Subject: Scratch direction and the yield of long narrow dies

Dear colleague,

A display-driver die with a long edge and a short edge presents a wide target to scratches that run across it and a narrow target to scratches that run along it. The yield formula for line scratches averages over this difference by assuming that all directions are equally represented. Here I follow that assumption through the derivation, drop it, and work out what changes for a long narrow die.

The formula and its premises

Let the die be a rectangle with short edge w and long edge h. Scratches are straight segments of negligible width, which I set to zero. Their midpoints form a Poisson process of areal density D, and each scratch has its own length ℓ and direction θ, drawn independently of the midpoints and of the other scratches. The mean length is L. I measure θ from the short edge, between 0 and π, because a segment has no head or tail. A die counts as good when no scratch touches it, and the wafer edge is ignored. For isotropic scratches, with length independent of direction, the yield is

Y₀ = exp{−D [w h + 2L(w + h)/π]}.   (1)

Where isotropy enters

Fix ℓ and θ, and ask where the midpoint may lie if the scratch is to touch the die. Draw lines parallel to the scratch. A line that meets the die cuts it in a chord, and on that line the allowed midpoints fill the chord plus ℓ/2 at each end. The chord has therefore grown by ℓ. Adding up the lines gives the area of allowed midpoints,

A(ℓ, θ) = w h + ℓ b(θ),   b(θ) = w |sin θ| + h |cos θ|,   (2)

where b(θ) is the width of the die seen along the scratch direction.

The scratches that touch the die are an independent selection from a Poisson process, so their number is again Poisson distributed. Its mean is D times the average of A over lengths and directions. The probability of zero hits is

Y = exp{−D [w h + ⟨ℓ b(θ)⟩]},   (3)

with angle brackets for the average over scratches. No assumption about direction has been used so far.

Isotropy enters in the next step. If θ is uniform and independent of ℓ, then |sin θ| and |cos θ| both average to 2/π, ⟨ℓ b⟩ becomes 2L(w + h)/π, and (3) turns into (1).

One conclusion needs no isotropy. Since b(θ) is positive for every direction, the yield in (3) lies below the point-defect yield exp(−D w h) at the same D, whatever the directions are.

The first correction

Now let the directions be unequal. What (3) requires is an average weighted by length, so I describe the directions by the numbers

cₙ = ⟨ℓ cos 2nθ⟩ / L,   n = 1, 2, 3, …   (4)

All of them vanish in the isotropic case. They can differ from zero even when the directions are uniformly distributed by count, if the longer scratches favour one direction.

To use them, expand |cos θ| in a Fourier series. Its mean is 2/π, and the coefficient of cos 2nθ is

(2/π) ∫ cos θ cos 2nθ dθ = (4/π) (−1)ⁿ⁺¹/(4n² − 1),

with the integral running from −π/2 to π/2. Shifting θ by π/2 gives |sin θ|, whose coefficient is −(4/π)/(4n² − 1). Inserting both series in b(θ) yields

⟨ℓ b⟩ = (2L/π)(w + h) + (4L/π) Σ [(−1)ⁿ⁺¹ h − w] cₙ/(4n² − 1),   (5)

summed over n from 1 upward. The lowest harmonic, n = 1, is the first correction:

Y ≈ Y₀ exp{−(4DL/3π)(h − w) c₁}.   (6)

The sign can be read from the geometry. Scratches that favour the short-edge direction have c₁ > 0. They run across the die, meet its long edges more often, and lower the yield. Scratches that favour the long-edge direction have c₁ < 0 and raise it.

The factor h − w shows why the shape of the die matters. For a square die the first correction vanishes, because what one pair of edges gains the other pair loses. Relative to the edge term 2L(w + h)/π in (1), the correction is (2/3) c₁ (h − w)/(h + w), which tends to (2/3) c₁ as the die becomes very long and narrow.

The next harmonic contributes −(4L/15π)(w + h) c₂ to ⟨ℓ b⟩, and this term does not vanish for a square. In the die considered below, if c₁ and c₂ are equal in magnitude, it amounts to 0.22 of the first correction in magnitude.

Size for a long narrow die

No measured scratch data enter here, so the following numbers belong to a model. I assume a die of w = 1 mm by h = 25 mm, a scratch density D = 0.5 per cm², and a mean length L = 4 mm. For the directions I assume the length-weighted density

f(θ) = (1/π) [1 + 2C cos 2(θ − ψ)],   C = 0.3.   (7)

Here ψ is the preferred direction, and C measures the strength of the preference: 0 means isotropy, and 1/2 is the largest value that keeps f from becoming negative. This density has c₁ = C cos 2ψ and no higher harmonics, so (6) holds for it as an equality. It is convenient to define

Δ = (4DL/3π)(h − w) C,   so that   Y = Y₀ exp(−Δ cos 2ψ).   (8)

For the assumed values Δ = 0.0611. The yields are:

Point defects at the same density: 88.2 percent
Isotropic scratches, from (1): 63.4 percent
Preference across the die, ψ = 0: 59.6 percent
Preference along the die, ψ = π/2: 67.4 percent

Turning the preferred direction from along the die to across it therefore costs 7.8 percentage points of yield, at unchanged density and mean length. In the exponent, the correction is 18.5 percent of the isotropic edge term. A square die of the same area would show no difference between the two cases with this density of directions.

The three yield curves start from a common point at the square die and separate as the die becomes longer and narrower. They show isotropic scratches and the preferences along and across the die as functions of h/w, with the area held at 25 mm², D at 0.5 per cm², L at 4 mm and, for the two preferences, C at 0.3. The right-hand end, h/w = 25, is the model die.

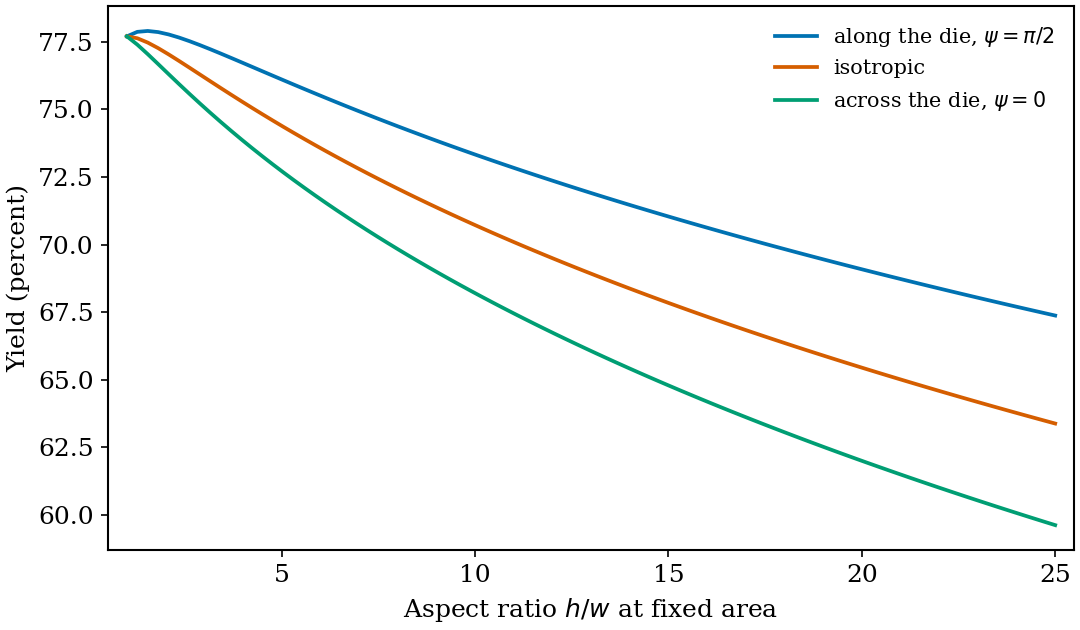

There is also a bracket that needs no expansion. Within each quadrant b(θ) is concave, so its smallest value lies at an end of the quadrant and equals w. Its largest value is the diagonal √(w² + h²). Equation (3) then confines the yield to

exp{−D[w h + L√(w² + h²)]} ≤ Y ≤ exp{−D[w h + L w]}.   (9)

For the model die these limits are 53.5 and 86.5 percent. Any distribution of directions, however strongly aligned, gives a yield between them if D and L are kept.

What a wafer average hides

Suppose next that the preferred direction is tangential to the wafer: at each point, it is perpendicular to the radius. All dies on the wafer have the same orientation, so ψ changes from die to die. Let φ be the azimuth of a die, measured from the direction of the short edges. The tangent then has ψ = φ + π/2, and (8) becomes

Y(φ) = Y₀ exp(Δ cos 2φ).   (10)

This takes the tangent direction as fixed over the region from which scratches can reach one die, which restricts it to dies sufficiently far from the wafer centre. I also take D, L and C to be the same at every azimuth.

Dies at φ = 0 have their long edges along the tangent and the higher yield. Dies at φ = π/2 have their long edges along the radius and the lower yield. For dies spread uniformly in azimuth, the mean yield is

Ȳ = Y₀ I₀(Δ) = Y₀ (1 + Δ²/4 + …),   (11)

where I₀ is the modified Bessel function of order zero. The part linear in Δ has averaged out. For the model values, the mean exceeds the isotropic yield by a relative 0.093 percent, while the two extreme azimuths still differ by the 7.8 percentage points found above. Agreement between (1) and a wafer-averaged yield is therefore weak evidence for isotropy.

Two ways to test the assumption

The first way uses the scratches themselves. List the scratches whose midpoints lie in the inspected region, and measure each angle θ′ from the local tangent. The estimate of C is Σ ℓ cos 2θ′ / Σ ℓ. If all lengths are equal, this is the plain mean of cos 2θ′. Under isotropy cos 2θ′ has mean zero and variance 1/2, so for independent scratches of given lengths the estimate scatters about zero with standard deviation √(Σ ℓ²/2) / Σ ℓ. For N scratches of equal length this is 1/√(2N), and requiring C to be three such standard deviations gives N = 9/(2C²), which is 50 scratches for the assumed C.

The second way uses the die yields. Take one narrow sector around φ = 0 and its opposite, with combined yield Y∥, and another pair around φ = π/2, with combined yield Y⊥. From (10),

C = 3π ln(Y∥/Y⊥) / [8DL(h − w)].   (12)

A yield loss from another, independent cause multiplies both yields by the same factor if it is equally strong in both pairs of sectors, and it then cancels in the ratio.

The two estimates of C rest on different data. If they agree, the direction preference accounts for the azimuthal yield difference within this model. 

For your long dies I would therefore replace (1) by (6), with c₁ taken from the scratch list in the frame of each die, and compare yields by sector before averaging them over the wafer.

With best wishes,
your colleague in theory